\section{Best proportions of a cylindrical pin fin of fixed volume}
\label{app:pin}

A pin of given metal volume can be made long and thin or short and thick. This appendix finds the shape that carries the most heat from a wall at a fixed temperature into a coolant. The result is a condition on one dimensionless number,
\begin{equation}
x = 2H\sqrt{\frac{h}{kd}} ,
\label{eq:xdef}
\end{equation}
where $d$ is the diameter of the pin, $H$ its height, $k$ its thermal conductivity and $h$ the heat transfer coefficient on its side. The heat flow is greatest when
\begin{equation}
\sinh 2x = \frac{10}{3}\,x , \qquad x>0 .
\label{eq:result}
\end{equation}

\subsection{Premises and conventions}

The derivation rests on the following premises.
\begin{enumerate}
\item The state is steady, and no heat is generated in the pin.
\item The conductivity $k$ is constant, and the temperature is uniform over each cross section. It therefore depends on the height $z$ alone, measured from the base at $z=0$ to the tip at $z=H$.
\item The coolant has one temperature $T_{\mathrm c}$. The coefficient $h$ is uniform over the side of the pin and does not change with $d$ or $H$.
\item The base is held at $T_{\mathrm b}>T_{\mathrm c}$, and the tip is adiabatic.
\item The volume $V=\pi d^2H/4$ is fixed, while $d$ may take any positive value.
\end{enumerate}
The excess temperature is $\theta(z)=T(z)-T_{\mathrm c}$, with $\theta_{\mathrm b}=T_{\mathrm b}-T_{\mathrm c}$. The quantity to be maximised is the heat flow $q$ that enters the pin through its base, counted positive from wall to pin. Heat that leaves the bare wall between pins is not part of $q$.

\subsection{Heat flow of a given pin}

Consider the slice between $z$ and $z+\mathrm{d}z$. Its cross section is $\pi d^2/4$ and its side area is $\pi d\,\mathrm{d}z$. The net heat conducted into the slice equals the heat it gives to the coolant:
\begin{equation}
k\,\frac{\pi d^2}{4}\,\frac{\mathrm{d}^2\theta}{\mathrm{d}z^2}\,\mathrm{d}z
= h\,\pi d\,\theta\,\mathrm{d}z .
\end{equation}
Division by $k\pi d^2\,\mathrm{d}z/4$ gives
\begin{equation}
\frac{\mathrm{d}^2\theta}{\mathrm{d}z^2}=m^2\theta ,
\qquad m=2\sqrt{\frac{h}{kd}} .
\label{eq:ode}
\end{equation}
The general solution can be written as
\begin{equation}
\theta = A\cosh m(H-z)+B\sinh m(H-z) .
\end{equation}
At the adiabatic tip $\mathrm{d}\theta/\mathrm{d}z=-mB$ must vanish, so $B=0$. At the base $\theta=\theta_{\mathrm b}$, so $A=\theta_{\mathrm b}/\cosh mH$. Hence
\begin{equation}
\theta(z)=\theta_{\mathrm b}\,\frac{\cosh m(H-z)}{\cosh mH} .
\label{eq:profile}
\end{equation}
Fourier's law at the base, with $mH=x$, yields
\begin{equation}
q=-k\,\frac{\pi d^2}{4}\left.\frac{\mathrm{d}\theta}{\mathrm{d}z}\right|_{z=0}
= k\,\frac{\pi d^2}{4}\,m\,\theta_{\mathrm b}\tanh x
= \frac{\pi}{2}\sqrt{hkd^3}\;\theta_{\mathrm b}\tanh x .
\label{eq:q}
\end{equation}

The fin efficiency $\eta$ is defined as $q$ divided by the heat flow that the side would give off if all of it were at the base temperature. That reference flow is $h\pi dH\theta_{\mathrm b}$. Since $x=2H\sqrt{h/(kd)}$,
\begin{equation}
\eta=\frac{q}{h\pi dH\theta_{\mathrm b}}
=\frac{1}{2H}\sqrt{\frac{kd}{h}}\,\tanh x
=\frac{\tanh x}{x} .
\label{eq:eta}
\end{equation}

\subsection{The constraint of fixed volume}

The volume fixes the height as $H=V/(\pi d^2/4)$. Inserted in (\ref{eq:xdef}), this gives
\begin{equation}
x=\frac{8V}{\pi}\sqrt{\frac{h}{k}}\;d^{-5/2} .
\label{eq:xd}
\end{equation}
As $d$ runs through all positive values, $x$ runs through all positive values once, in the opposite direction. The search over diameters is therefore a search over $x$. Solving (\ref{eq:xd}) for the diameter,
\begin{equation}
d=\left(\frac{8V}{\pi x}\sqrt{\frac{h}{k}}\right)^{2/5} ,
\label{eq:dx}
\end{equation}
and putting $d^{3/2}$ into (\ref{eq:q}), one finds
\begin{equation}
q=\frac{\pi}{2}\left(\frac{8}{\pi}\right)^{3/5}
h^{4/5}k^{1/5}V^{3/5}\,\theta_{\mathrm b}\;f(x),
\qquad f(x)=x^{-3/5}\tanh x .
\label{eq:qx}
\end{equation}
The exponents of $h$ and $k$ are $1/2+3/10$ and $1/2-3/10$. All dependence on shape is now in $f$.

Two opposing effects make up this function. The side area $\pi dH$ is proportional to $V/d$, so a thinner pin of the same volume offers more area to the coolant. A thinner pin also has a larger $x$, and its efficiency is lower, because
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}x}\,\frac{\tanh x}{x}
=\frac{2x-\sinh 2x}{2x^2\cosh^2x}<0 \qquad (x>0).
\end{equation}

\subsection{The maximum}

Since $f$ is positive, its slope has the sign of the slope of its logarithm. The derivative of $\ln\tanh x$ is $1/(\sinh x\cosh x)=2/\sinh 2x$, so
\begin{equation}
\frac{\mathrm{d}\ln f}{\mathrm{d}x}
=\frac{2}{\sinh 2x}-\frac{3}{5x} .
\label{eq:slope}
\end{equation}
This vanishes when $3\sinh 2x=10x$, which is condition (\ref{eq:result}).

It remains to show that the condition has one positive root and that the root is the global maximum. Write the condition as
\begin{equation}
\frac{\sinh 2x}{2x}=\frac53 ,
\qquad
\frac{\sinh 2x}{2x}=\sum_{n=0}^{\infty}\frac{(2x)^{2n}}{(2n+1)!} .
\end{equation}
Every term of the series with $n\ge1$ has a positive coefficient. The left side therefore rises strictly and without bound from its limit 1 at $x\to0$, and it passes $5/3$ once, at a value $x_*$. Below $x_*$ the ratio is smaller than $5/3$, and (\ref{eq:slope}) is positive. Above $x_*$ it is negative. Thus $f$ rises up to $x_*$ and falls beyond it, and $x_*$ gives the greatest heat flow among all shapes of the given volume. Numerical solution gives
\begin{equation}
x_*=0.919,\qquad
\eta_*=\frac{\tanh x_*}{x_*}=0.789 .
\label{eq:numbers}
\end{equation}
These two numbers contain neither $h$, $k$, $V$ nor $\theta_{\mathrm b}$.

The heat flow rises to a single maximum at $x_*$ and then declines, while the side area keeps growing and the efficiency keeps falling. The curves show $f(x)$ and its two factors, the efficiency $\eta=\tanh x/x$ and the power $x^{2/5}$, to which the side area is proportional; $V$, $h$, $k$ and $\theta_{\mathrm b}$ are held fixed.

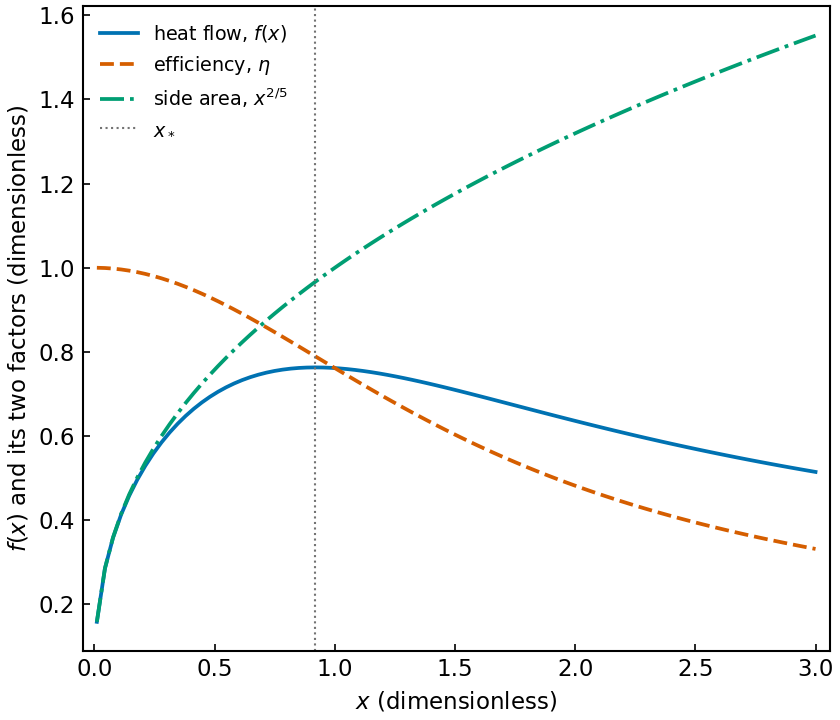

\subsection{Dimensions of the best pin}

Equations (\ref{eq:dx}) and (\ref{eq:xdef}) turn $x_*$ into a diameter and a height:
\begin{equation}
d_*=\left(\frac{8V}{\pi x_*}\sqrt{\frac{h}{k}}\right)^{2/5},
\qquad
H_*=\frac{x_*}{2}\sqrt{\frac{kd_*}{h}} .
\label{eq:dims}
\end{equation}
The ratio of height to diameter is
\begin{equation}
\frac{H_*}{d_*}=\frac{x_*}{2}\sqrt{\frac{k}{hd_*}} .
\end{equation}
Because $d_*$ grows as $V^{2/5}$, this ratio varies as $V^{-1/5}$ at fixed $h$ and $k$: of two best pins, the one with less metal is the more slender.

The excess temperature at the tip follows from (\ref{eq:profile}) as $\theta_{\mathrm b}/\cosh x_*$. At the maximum, (\ref{eq:slope}) also gives $1/\cosh^2x_*=3\eta_*/5$, so
\begin{equation}
\frac{\theta(H_*)}{\theta_{\mathrm b}}=\sqrt{\frac{3\eta_*}{5}}=0.688 .
\label{eq:tip}
\end{equation}

The same $x_*$ solves the converse problem, in which $q$ is prescribed and the metal volume is to be least. Equation (\ref{eq:qx}) shows that at fixed $q$, $h$, $k$ and $\theta_{\mathrm b}$ the volume is proportional to $f(x)^{-5/3}$. It is smallest where $f$ is greatest.

\subsection{Numerical illustration: a pin in a water--glycol cold plate}

Take a model of an aluminium pin in a water--glycol cold plate, with an assumed conductivity $k=200\ \mathrm{W\,m^{-1}\,K^{-1}}$ and an assumed coefficient $h=5000\ \mathrm{W\,m^{-2}\,K^{-1}}$. The metal volume is $V=10\ \mathrm{mm^3}$, and the base is $\theta_{\mathrm b}=20\ \mathrm{K}$ above the coolant. The results below belong to this model.

Equation (\ref{eq:dims}) gives
\begin{equation}
d_*=1.81\ \mathrm{mm},\qquad
H_*=3.91\ \mathrm{mm},\qquad
\frac{H_*}{d_*}=2.16 .
\end{equation}
The heat flow from (\ref{eq:q}) is $q_*=1.75\ \mathrm{W}$, and by (\ref{eq:tip}) the tip is $13.8\ \mathrm{K}$ above the coolant.

For comparison, let $d_*$ be multiplied by 0.75 for a thinner pin and divided by 0.75 for a thicker one, with the height adjusted to keep the volume. Equations (\ref{eq:xd}), (\ref{eq:eta}) and (\ref{eq:q}) then give the following values.

\begin{center}
\begin{tabular}{lccccc}
\hline
Pin & $d$ (mm) & $H$ (mm) & $x$ & $\eta$ & $q$ (W) \\
\hline
Thinner & 1.35 & 6.94 & 1.89 & 0.506 & 1.50 \\
Best & 1.81 & 3.91 & 0.919 & 0.789 & 1.75 \\
Thicker & 2.41 & 2.20 & 0.448 & 0.938 & 1.56 \\
\hline
\end{tabular}
\end{center}

The thicker pin has the highest efficiency of the three, yet it carries less heat than the best pin because its side area is smaller. The thinner pin has the largest side area and loses more through its lower efficiency than it gains in area.